# Double-height step under a MOS dot: how does the valley splitting respond?

**Question.** A silicon MOS dot sits centred on an interface step of height $a/2$, where $a$ is the cubic lattice constant. One condition is then changed: the step height, the dot position, the dot size, the valley position, the vertical field, or the spacing of the two atomic layers that form the step. In each case, does the valley splitting rise or fall, and by how much?

Each change is treated twice, first by reasoning with phases and then by calculation.

## Model and conventions

The interface is a (001) plane with normal $z$, and atomic planes are $a/4$ apart. A step of $m$ layers has height $h=ma/4$, so the double-height step has $m=2$.

Two valleys lie at $\pm k_0$ along $z$. We write

$$k_0=\kappa\,\frac{2\pi}{a},$$

with an assumed $\kappa$ = 0.85. The splitting on a flat interface is an assumed $E_{v0}$ = 0.2 meV. All results below belong to this model.

The other premises are:

- On each terrace, the confining potential $V$ depends on $z$ alone, and the vertical density $g$ has the same shape measured from the local interface.
- Both valleys share one lateral density $n(x)$, which varies slowly over a distance $a$ and is not altered by the step.
- The step edge adds no coupling of its own. Terraces contribute according to their share of the electron.
- The valley coupling is treated to first order, in the space of the two valley states.

The lateral density across the step is a Gaussian centred at $x_0$,

$$n(x)=\frac{1}{\sqrt{2\pi}\,\sigma}\,e^{-(x-x_0)^2/2\sigma^2},$$

with $\sigma$ = 10 nm. The step edge is at $x=0$, and the shifted terrace is at $x>0$.

## The result we use

### Phase from one step

Let $B_\pm$ be the Bloch functions of the two valleys, and let $G(z)$ be the in-plane average of $B_+^*B_-$. The coupling on the reference terrace is

$$\Delta_0=\int g(z)\,V(z)\,G(z)\,dz .$$

A lattice vector such as $(a/2)(1,0,1)$ raises $z$ by $a/2$. By Bloch's theorem it multiplies $B_\pm$ by $e^{\pm ik_0a/2}$, so $G(z+a/2)=e^{-ik_0a}G(z)$. For one layer, the lattice is carried into itself by a quarter turn about $z$ combined with a rise of $a/4$. We take valley states that gain $\eta\,e^{\pm ik_0a/4}$ under this operation, with the same sign $\eta=\pm1$ for both. The sign cancels in $B_+^*B_-$. Hence, for any whole number of layers,

$$G(z+h)=e^{-2ik_0h}\,G(z).$$

On a terrace raised by $h$, both $g$ and $V$ move with the interface. Shifting the integration variable by $h$ gives

$$\Delta_h=e^{-i\theta}\Delta_0,\qquad \theta=2k_0h=m\pi\kappa .$$

A single layer gives $\theta=k_0a/2$ = 0.850 $\pi$. The double-height step gives $\theta=k_0a$ = 1.70 $\pi$.

### Interference of two terraces

If a fraction $p$ of the electron is on the shifted terrace, then

$$\Delta=\Delta_0\left[(1-p)+p\,e^{-i\theta}\right].$$

The valley Hamiltonian has off-diagonal elements $\Delta$ and $\Delta^*$ and equal diagonal elements. Its levels are separated by $E_v=2|\Delta|$. Squaring the bracket gives

$$\left|(1-p)+p\,e^{-i\theta}\right|^2=1-2p(1-p)(1-\cos\theta),$$

and therefore

$$R\equiv\frac{E_v}{E_{v0}}=\sqrt{1-4p(1-p)\sin^2\frac{\theta}{2}} .$$

For the Gaussian dot, $p=\tfrac12\left[1+\mathrm{erf}(u)\right]$ with $u=x_0/(\sqrt2\,\sigma)$. Then $4p(1-p)=1-\mathrm{erf}^2(u)$, and the result becomes

$$R^2=\cos^2\frac{\theta}{2}+\mathrm{erf}^2(u)\,\sin^2\frac{\theta}{2}.$$

### Starting point

The centred dot has $p=1/2$ and $R=|\cos(\theta/2)|$. For the double-height step this is $|\cos\pi\kappa|$ = 0.891, so $E_v$ = 0.178 meV.

**A picture to reason with.** Draw the contribution of each terrace as an arrow. Its length is the electron's share on that terrace, and its direction is the phase of the local coupling. The length of the summed arrow is $R$. What matters is the angle between arrows after whole turns are removed. For the double-height step, $\theta$ is short of a full turn by 0.300 $\pi$, so the two arrows point in similar directions.

## Change 1: remove or add one atomic layer

**Reasoning.** It is tempting to expect a lower step to disturb the dot less. The arrows say otherwise. Removing a layer leaves $\theta=\pi\kappa$, which is short of a *half* turn by 0.150 $\pi$. The arrows are then nearly opposed, and the splitting must fall. Adding a layer instead gives $\theta=3\pi\kappa$, which passes a full turn by 0.550 $\pi$. This angle is wider than that of the double-height step but narrower than that of the single step. The splitting falls here too, though by less.

**Calculation.** For the centred dot, $R=|\cos(m\pi\kappa/2)|$:

| Layers $m$ | $R$ | $E_v$ (meV) |
|---|---|---|
| 1 | 0.233 | 0.0467 |
| 2 | 0.891 | 0.178 |
| 3 | 0.649 | 0.130 |

Halving the step height divides the splitting by 3.82. The response follows the folded phase, not the height.

## Change 2: move the dot sideways

A gate voltage moves the dot centre by $x_0$ = 5 nm, with its shape unchanged.

**Reasoning.** At the start the two arrows have equal length, which is the condition for the strongest cancellation at a given angle. Any move makes one arrow longer and the other shorter, so the splitting rises. Moves to the left and to the right are equivalent, so the response has no linear term. A small move has a second-order effect.

**Calculation.** For small $u$, $\mathrm{erf}^2(u)\approx 4u^2/\pi=2x_0^2/(\pi\sigma^2)$. Expanding the square root gives

$$\frac{R(x_0)}{R(0)}\approx 1+\frac{x_0^2}{\pi\sigma^2}\tan^2\frac{\theta}{2}.$$

The full formula gives $p$ = 0.691 and $R$ = 0.908, a rise of 1.89 percent. The quadratic estimate gives a rise of 2.07 percent.

The factor $\tan^2(\theta/2)$ shows how the step height controls this response. On a single-layer step, the same move raises $R$ from 0.233 to 0.439, which is 88.3 percent. Strong cancellation leaves more splitting to recover.

## Change 3: squeeze the dot

The lateral width is reduced from $\sigma$ = 10 nm to 5 nm.

**Reasoning.** If the dot is centred on the step, squeezing it leaves half the electron on each side. Neither arrow changes, so the response is zero. If the dot centre is already displaced, squeezing pulls the tail back from the far terrace. The arrows become less equal, and the splitting rises.

**Calculation.** The formula contains $x_0$ and $\sigma$ through their ratio alone. At $x_0=0$, $R$ stays at 0.891. At $x_0$ = 5 nm, it rises from 0.908 to 0.943, or by 3.92 percent. Halving $\sigma$ has the same effect as doubling $x_0$.

## Change 4: shift the valley position

The model parameter $\kappa$ is raised by 0.01, with the dot centred and $E_{v0}$ held fixed.

**Reasoning.** A larger $\kappa$ increases $\theta$. For the double-height step, this brings $\theta$ closer to a full turn and aligns the arrows, so the splitting rises. For a single-layer step, the same change brings $\theta$ closer to a half turn and opposes the arrows, so the splitting falls. One parameter change has opposite signs on the two steps.

**Calculation.** The logarithmic derivatives are

$$\frac{d\ln R}{d\kappa}=-\pi\tan(\pi\kappa)\quad(m=2),\qquad
\frac{d\ln R}{d\kappa}=-\frac{\pi}{2}\tan\frac{\pi\kappa}{2}\quad(m=1).$$

For $1/2<\kappa<1$, the first is positive and the second negative. Inserting the changed $\kappa$ into the full formula gives a rise of 1.55 percent on the double-height step and a fall of 6.55 percent on the single-layer step.

## Change 5: strengthen the vertical field

Suppose the new field multiplies the local coupling on both terraces by 1.2, and leaves $n(x)$ as it was.

**Reasoning.** Both arrows are stretched by the same factor, and the angle between them stays fixed. The splitting rises, but the interference is untouched.

**Calculation.** $R$ remains 0.891. The splitting goes from 0.178 meV to 0.214 meV. A common scale factor therefore cannot remove the loss relative to a flat interface under the same field.

## Change 6: let the double step come apart

The two layers of the step now end at different places, $x=-w/2$ and $x=+w/2$. Between them lies a strip of width $w$ at the intermediate height $a/4$. The total rise across the dot is still $a/2$, and the dot is centred on the strip.

**Reasoning.** There are now three arrows. The outer two are those of the original double step, and by symmetry they have equal length. The strip's arrow has phase $-\varphi$, where $\varphi=\pi\kappa$. The outer arrows lie at angles $+\varphi$ and $-\varphi$ from it. Their components across the strip's direction cancel, and their components along it are proportional to $\cos\varphi$. This is negative for $1/2<\kappa<1$, so the outer pair points *against* the strip.

A narrow strip thus lowers the splitting. A very wide strip holds nearly the whole electron and behaves like a flat interface. Between these limits the sum changes direction along a fixed line, so it must pass through zero. The two terraces of the unsplit double step leave a remainder at every $p$ for this $\kappa$, but the three terraces here can cancel completely.

**Calculation.** The strip holds the fraction

$$q=\mathrm{erf}\!\left(\frac{w}{2\sqrt2\,\sigma}\right),$$

and each outer terrace holds $(1-q)/2$. Adding the three terms gives

$$\frac{\Delta}{\Delta_0}=\frac{1-q}{2}+q\,e^{-i\varphi}+\frac{1-q}{2}\,e^{-2i\varphi}
=e^{-i\varphi}\left[q+(1-q)\cos\varphi\right].$$

At $w=0$ this returns $R=|\cos\pi\kappa|$, as it must. For small $w$, $q\approx w/(\sqrt{2\pi}\,\sigma)$, so the loss begins linearly in $w$.

A strip of $w$ = 5 nm holds a fraction $q$ = 0.197 and reduces $R$ from 0.891 to 0.518. The splitting becomes 0.104 meV. Compare this with Change 2: a displacement of 5 nm raised $R$ by 0.0168, while this strip lowers it by 0.373.

The splitting vanishes at

$$q^*=\frac{-\cos\varphi}{1-\cos\varphi},$$

which is 0.471 here and corresponds to $w^*$ = 12.6 nm. Beyond this width the splitting grows again. It regains its starting value at $q=2q^*$, when $w$ = 38.0 nm.

### Squeezing now has the opposite sign

Keep the strip at 5 nm and reduce $\sigma$ from 10 nm to 5 nm, with the dot centred. More of the electron gathers on the strip. Since the strip's arrow is still the shorter one in the balance, the cancellation becomes stronger. $R$ falls from 0.518 to 0.167. The same squeeze left the centred dot on the unsplit double step unchanged, and raised the splitting of the displaced dot.

The plot below shows the signed sum $q+(1-q)\cos\varphi$, whose magnitude is $R$, against the strip width for centred dots with $\sigma$ = 10 nm and 5 nm, at $\kappa$ = 0.85. The curves pass through zero at $w$ = 12.6 nm and 6.30 nm, respectively, where the splitting vanishes. At $w$ = 5 nm both sums are still negative, and the narrower dot lies closer to zero.

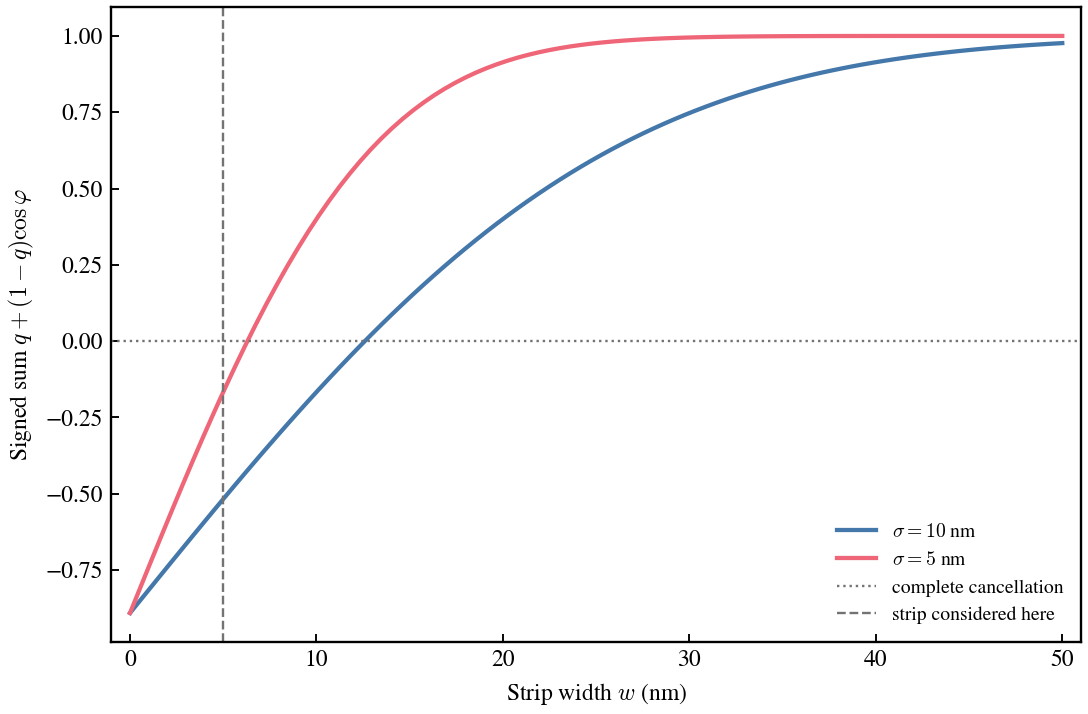

### Moving away from the zero

Set $w=w^*$ and move the dot by 5 nm. The outer fractions $p_L$ and $p_R$ are no longer equal, so their transverse components no longer cancel. The general sum is

$$R^2=\left[q+(1-q)\cos\varphi\right]^2+(p_R-p_L)^2\sin^2\varphi ,$$

with $q=1-p_L-p_R$. The first bracket has no linear term in $x_0$, because $q$ is even in $x_0$. The difference $p_R-p_L$ is odd, with slope $2n(w^*/2)$ evaluated at $x_0=0$. The splitting therefore opens linearly in $|x_0|$. At 5 nm it has recovered to $R$ = 0.172, or $E_v$ = 0.0344 meV.

## Summary of responses

All rows start from the given $\sigma$ and the assumed $\kappa$ and $E_{v0}$.

| Change | Response of $E_v$ | $R$ before | $R$ after |
|---|---|---|---|
| Remove one layer, dot centred | falls | 0.891 | 0.233 |
| Add one layer, dot centred | falls | 0.891 | 0.649 |
| Move the dot off the step | rises | 0.891 | 0.908 |
| Squeeze the centred dot | none | 0.891 | 0.891 |
| Squeeze the displaced dot | rises | 0.908 | 0.943 |
| Raise $\kappa$, dot centred | rises | 0.891 | 0.905 |
| Scale both local couplings up | rises | 0.891 | 0.891 |
| Open a strip of 5 nm | falls | 0.891 | 0.518 |
| Squeeze the dot on that strip | falls | 0.518 | 0.167 |

To predict the sign of a response, first fold the phase of each terrace into one turn. Then redraw all the arrows with their new lengths and directions, and compare the length of their sum with the old one, allowing for any common change of scale.